Quality factor and self-resonance of a gold spiral on GaAs

Problem

A gold spiral lies on a GaAs substrate with a grounded back plane. One end is grounded and the other is driven at f = 12 GHz. Model the coil as a resistance R in series with an inductance L, this branch being shunted by a capacitance C. All three elements are linear and independent of frequency, and the substrate is lossless.

The following parameters are assumed, so the results belong to the model:

• inductance L = 2 nH
• series resistance R = 5 Ω
• strip length ℓ = 2 mm and width b = 10 µm
• substrate thickness d = 100 µm
• terminal capacitance C_x = 30 fF, representing edge fields and fields between turns

For the substrate use the static relative permittivity of GaAs, ε_r = 12.87 (compiled value at 300 K, Rakita 2019). Treat the field directly beneath the strip as that of a parallel-plate capacitor, and let the voltage rise linearly along the strip from its grounded end.

(a) Find C.
(b) Derive Q = Im Z/Re Z from the terminal impedance Z and evaluate it.
(c) Express Q through the stored energies, and evaluate them for a current amplitude of 10 mA in the series branch.
(d) Find the self-resonant frequency and the largest Q.

Solution

Work in the sinusoidal steady state with time dependence exp(jωt), where j² = −1 and ω = 2πf. Phasors are peak amplitudes, a star denotes the complex conjugate, and energies and powers are averages over one period.

Step 1. The capacitance

With ε₀ = 8.854 pF/m, the plate capacitance of the strip is

C_p = ε₀ε_r ℓb/d = 22.8 fF.

Predict: does all of C_p appear across the terminals?

It does not. At distance s from the grounded end the voltage is Vs/ℓ, where V is the terminal voltage. A length ds stores the energy (1/4)(C_p/ℓ)|V|²(s/ℓ)² ds. Integration from 0 to ℓ gives (1/4)(C_p/3)|V|², so

C = C_x + C_p/3 = 30 fF + 7.60 fF = 37.6 fF.

Step 2. The impedance

The admittances of the two branches add: 1/Z = 1/(R + jωL) + jωC. Hence

Z = (R + jωL)/(1 − ω²LC + jωRC).

Predict: will C raise Q above ωL/R or lower it?

Multiply numerator and denominator by the conjugate of the denominator. With D = (1 − ω²LC)² + (ωRC)²,

Re Z = [R(1 − ω²LC) + ω²LRC]/D = R/D,

Im Z = [ωL(1 − ω²LC) − ωR²C]/D.

D cancels in the ratio:

Q = (ωL/R)[1 − R²C/L − ω²LC].

Both terms containing C are subtracted, so C lowers Q. They are pure numbers, because 1 H = 1 Ω·s and 1 F = 1 s/Ω. For the given data,

ω = 7.540 × 10¹⁰ s⁻¹,
ωL = 150.8 Ω,
R²C/L = 4.70 × 10⁻⁴,
ω²LC = 0.4275,

Q = (150.8 Ω/5 Ω) × 0.5721 = 17.3.

With D = 0.3280, the impedance is Z = (15.24 + j263.0) Ω.

Step 3. The energies

Let I_L be the current in the series branch, so that V = (R + jωL)I_L. The magnetic energy, electric energy and dissipated power are

W_m = L|I_L|²/4 = 50 fJ,
W_e = C|V|²/4 = C(R² + ω²L²)|I_L|²/4 = 21.4 fJ,
P = R|I_L|²/2 = 0.250 mW.

Predict: does Q measure the sum of the two energies or their difference?

Division gives W_e/W_m = R²C/L + ω²LC, so the bracket in Q equals 1 − W_e/W_m. The prefactor is ωL/R = 2ωW_m/P. Therefore

Q = 2ω(W_m − W_e)/P.

Q measures the net magnetic minus electric energy. Inserting the numbers,

Q = 2 × (7.540 × 10¹⁰ s⁻¹) × (28.60 fJ)/(0.250 mW) = 17.3,

as in Step 2. The current amplitude cancels, since both energies and the power are proportional to |I_L|².

Step 4. Self-resonance

Define self-resonance as the nonzero frequency at which Im Z vanishes. There Q = 0 and W_m = W_e.

Predict: does the resistance move this frequency above or below 1/(2π√(LC))?

Write κ = R²C/L and set the bracket to zero:

ω_sr² = (1 − κ)/(LC) = 1/(LC) − R²/L².

The resistance moves it down. A solution requires κ < 1; for κ ≥ 1 the bracket is negative at every nonzero frequency and the coil is capacitive. Here κ < 1, and

f_sr = ω_sr/(2π) = 18.350 GHz,

compared with 18.354 GHz for R = 0. Below f_sr the magnetic energy is the larger and Q is positive; above it the electric energy is the larger and Q is negative.

Step 5. The largest Q

Substituting LC = (1 − κ)/ω_sr² gives

Q = (ωL/R)(1 − κ)(1 − ω²/ω_sr²).

Predict: at what fraction of f_sr does Q peak?

The derivative dQ/dω is proportional to 1 − 3ω²/ω_sr², which changes from positive to negative at ω_pk = ω_sr/√3. Thus

f_pk = f_sr/√3 = 10.6 GHz,

Q_max = (2/3)(1 − κ)ω_pk L/R = 17.7.

The operating frequency lies between f_pk and f_sr. At 12 GHz the model coil is therefore inductive, with Q = 17.3, and its Q falls as the frequency rises.

How far does the capacitance pull Q below ωL/R as the frequency rises? The plot shows both against f for L = 2 nH, R = 5 Ω and C = 37.6 fF. They nearly coincide at low frequency, but the growing electric energy bends Q over to its maximum of 17.7 at f_pk = 10.6 GHz and takes it through zero at f_sr = 18.35 GHz, above which the coil is capacitive.

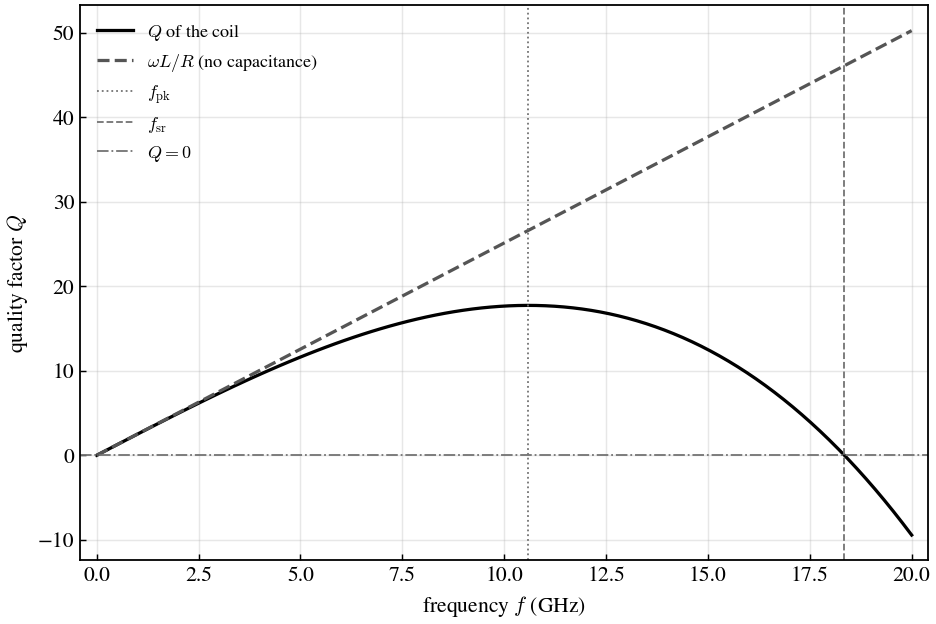

